Student: A Kr⁺ beamlet of 0.3 mA leaves an ion source at 1200 eV through a hole in the accelerator grid. Electrons from the beam plasma downstream must be kept from streaming back. Why isn't it enough to bias the grid by the barrier that their temperature calls for?

Lecturer: Because an electron on the axis meets the potential of the axis, and the ions' own charge lifts that above the grid. We can show it with three potential levels along the beam and two basis functions across it.

The levels are the source plasma at V_s, the axis inside the hole at V_h, and the beam plasma, which is our zero of potential. The grid metal is at V_g. We use SI units, with e the elementary charge and k Boltzmann's constant. Ions of charge e and mass M = 83.8 amu start at rest at V_s = 1200 V and move without collisions. Their speeds in the hole and downstream are

v = √[2e(V_s − V_h)/M],   v_b = √(2eV_s/M).   (1)

The beam is a uniform cylinder of fixed radius r_b, and every ion in the hole is assigned the speed v of the axial one. A current I then carries a charge λ = I/v per unit length. The hole is a conducting cylinder of radius r_a > r_b. We take it as long, meaning that the potential inside depends on the radius r alone, and we leave the electrons' charge out of it.

For numbers I assume r_a = 0.6 mm, r_b = 0.4 mm and an electron temperature kT_e = 2 eV, so the results belong to this model. We tolerate an axial electron-to-ion flux ratio f = 0.001.

Student: The radial potential is a whole function. How can two numbers describe it?

Lecturer: Write ψ(r) = V(r) − V_g, which vanishes at the wall. By Dirichlet's principle, the solution of Poisson's equation minimizes

W = ∫ [(ε₀/2)(dψ/dr)² − ρψ] 2πr dr,

taken from 0 to r_a, where the charge density ρ is λ/(πr_b²) in the beam and zero outside. Put L = ln(r_a/r_b) and ψ = A₁φ₁ + A₂φ₂, with

φ₁ = 1 − r²/r_b² in the beam, and 0 outside,
φ₂ = 1 in the beam, and ln(r_a/r)/L outside.

Wherever one function has a slope the other is flat, so W has no cross term. The mean of φ₁ over the beam is 1/2, and the integrals give

W = πε₀A₁² + πε₀A₂²/L − λ(A₁/2 + A₂).

The minimum lies at

A₁ = λ/(4πε₀),   A₂ = λL/(2πε₀).   (2)

Both functions equal 1 on the axis, which therefore lies above the grid by

ΔV = V_h − V_g = A₁ + A₂ = [I/(4πε₀v)] [1 + 2 ln(r_a/r_b)].   (3)

Student: That is a variational estimate. A single parabola across the hole would be simpler, and it would give a different answer.

Lecturer: It would. With ψ = A(1 − r²/r_a²) you get W = πε₀A² − λA[1 − r_b²/(2r_a²)], so the last bracket of (3) becomes 2 − r_b²/r_a². That is 1.56 instead of 1.81.

Gauss's law decides between them. For any axially symmetric beam in a long hole, with charge Λ(r) per unit length inside radius r, the radial field is Λ/(2πε₀r), and

ΔV = ∫ Λ(r) dr/(2πε₀r), from 0 to r_a.

For our beam Λ = λr²/r_b² inside and Λ = λ outside. The inner part of the integral is A₁ and the outer part is A₂. The field goes as r inside and as 1/r outside, just like the slopes of φ₁ and φ₂. Our basis thus contains the solution, and (3) is exact under our premises.

Student: Then make V_h slightly negative, and the electrons are stopped.

Lecturer: The slow ones are. Take the beam plasma as a Maxwellian reservoir whose electron density n equals the beam's ion density there. Its electrons travel parallel to the axis without collisions, and those that pass the hole are lost to the source. For V_h ≤ 0, passing requires an upstream speed u above u₀ = √(−2eV_h/m_e), where m_e is the electron mass. The flux on the axis is

Γ_e = n √[m_e/(2πkT_e)] ∫ u exp[−m_e u²/(2kT_e)] du, from u₀ to ∞,

which gives

Γ_e = n u_e exp(eV_h/kT_e),   u_e = √[kT_e/(2πm_e)].   (4)

The ion flux is n v_b downstream. It is the same in the hole, since both the current and the cross-section are fixed. The density cancels from the ratio:

F = Γ_e/(n v_b) = (u_e/v_b) exp(eV_h/kT_e).   (5)

For f < u_e/v_b, the demand F ≤ f becomes V_h ≤ −B, with the barrier

B = (kT_e/e) ln[u_e/(f v_b)].   (6)

Student: Now you are going in a circle. The axis potential depends on v through (3), and v depends on the axis potential through (1).

Lecturer: The circle closes in a cubic. Define w = v/v_b, so that V_h = V_s(1 − w²), and put

p = 1 − V_g/V_s,   q = I(1 + 2L)/(4πε₀v_bV_s).

Equation (3) becomes p = w² + q/w, or w³ − pw + q = 0. We take the root that tends to the empty-hole value √p as the current goes to zero. It is the largest one:

w = 2√(p/3) cos{(1/3) arccos[−(q/2)(3/p)^(3/2)]},   (7)

which is real for p ≥ 3(q/2)^(2/3).

On this branch w exceeds (q/2)^(1/3), and dp/dw = 2w − q/w² is positive. Here q = 0.0774 and (q/2)^(1/3) = 0.338, so the branch contains every state with a barrier, that is, with w > 1. A more negative grid raises p, raises w and lowers V_h. The grid limit is therefore the voltage at which V_h = −B:

V_g ≤ −B − ΔV, with ΔV evaluated at v = √(v_b² + 2eB/M).   (8)

Student: Is the space-charge term large enough to matter for such a small current?

Lecturer: We have v_b = 52.6 km/s and u_e = 237 km/s, so B = 16.8 V. At the limit, v = 52.9 km/s. The potential drops by A₁ = 50.9 V across the beam and by A₂ = 41.3 V across the gap. Their sum, ΔV = 92.2 V, is more than five times the barrier, and the grid must be at -109.1 V or below.

Equations (7) and (5) give the behavior on either side of that limit:

V_g = -100.0 V:  V_h = -7.4 V,  F = 0.11
V_g = -109.1 V:  V_h = -16.8 V,  F = 0.0010
V_g = -120.0 V:  V_h = -28.2 V,  F = 3.4 × 10⁻⁶

Your first proposal, V_g = −B, puts the axis 79.3 V above the beam plasma. Every electron heading upstream along the axis then passes, and F = u_e/v_b = 4.50.

Student: You keep saying "on the axis". Isn't F simply the electron current divided by the ion current?

Lecturer: No. Inside the beam V(r) = V_h − A₁r²/r_b², so the barrier grows away from the axis. Applying (4) to each line parallel to the axis multiplies the electron flux by exp(−s r²/r_b²), where s = eA₁/kT_e. Averaged over the beam's cross-section, the ratio is F[1 − exp(−s)]/s. At the limit s = 25.5, and the average is 3.9 × 10⁻⁵. The axis has the lowest barrier, so holding F to f there holds the ratio below f on every other line in the beam.

Student: The three levels still bother me. Would a smooth potential along the beam change the answer?

Lecturer: Replace the steps by any profile along the axis whose lowest value is V_h, reached in the long hole. By energy conservation, an electron passes if and only if its initial axial kinetic energy exceeds the height of that barrier. The threshold u₀ is unchanged, and so are (4) to (6). Gauss's law has already confirmed (3). With the beam plasma at V_p instead of zero, v_b = √[2e(V_s − V_p)/M] and v as in (8), the same limit reads

V_g ≤ V_p − (kT_e/e) ln{√[kT_e/(2πm_e)]/(f v_b)} − [I/(4πε₀v)] [1 + 2 ln(r_a/r_b)].

The downstream speed v_b enters the barrier because it relates the ion flux to the plasma density. The speed v enters the last term because it sets the charge per length in the hole. At fixed ion energy, radii, T_e and f, neither B nor the limiting v depends on the current. Doubling the current therefore doubles ΔV, leaves B unchanged, and moves our grid limit to -201.3 V.

Compare the axis potential of an empty hole, V_h = V_g, with that from (7) for I = 0.3 mA and for twice that current, plotted against the grid voltage at V_s = 1200 V, r_a = 0.6 mm and r_b = 0.4 mm, with the beam plasma at zero. The empty hole reaches the required level V_h = −B at V_g = -16.8 V. The ions' charge lifts the other two curves, so they reach it only at -109.1 V and -201.3 V, and to the right of each crossing F exceeds f for that beam.

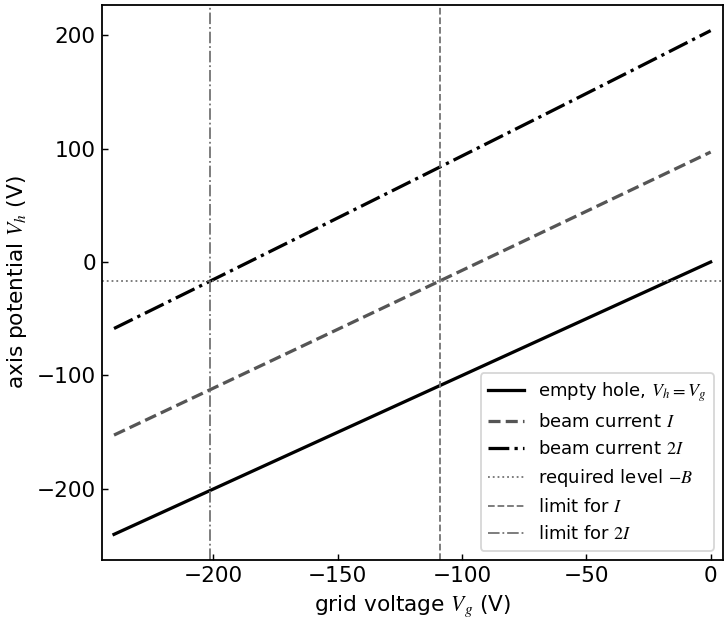

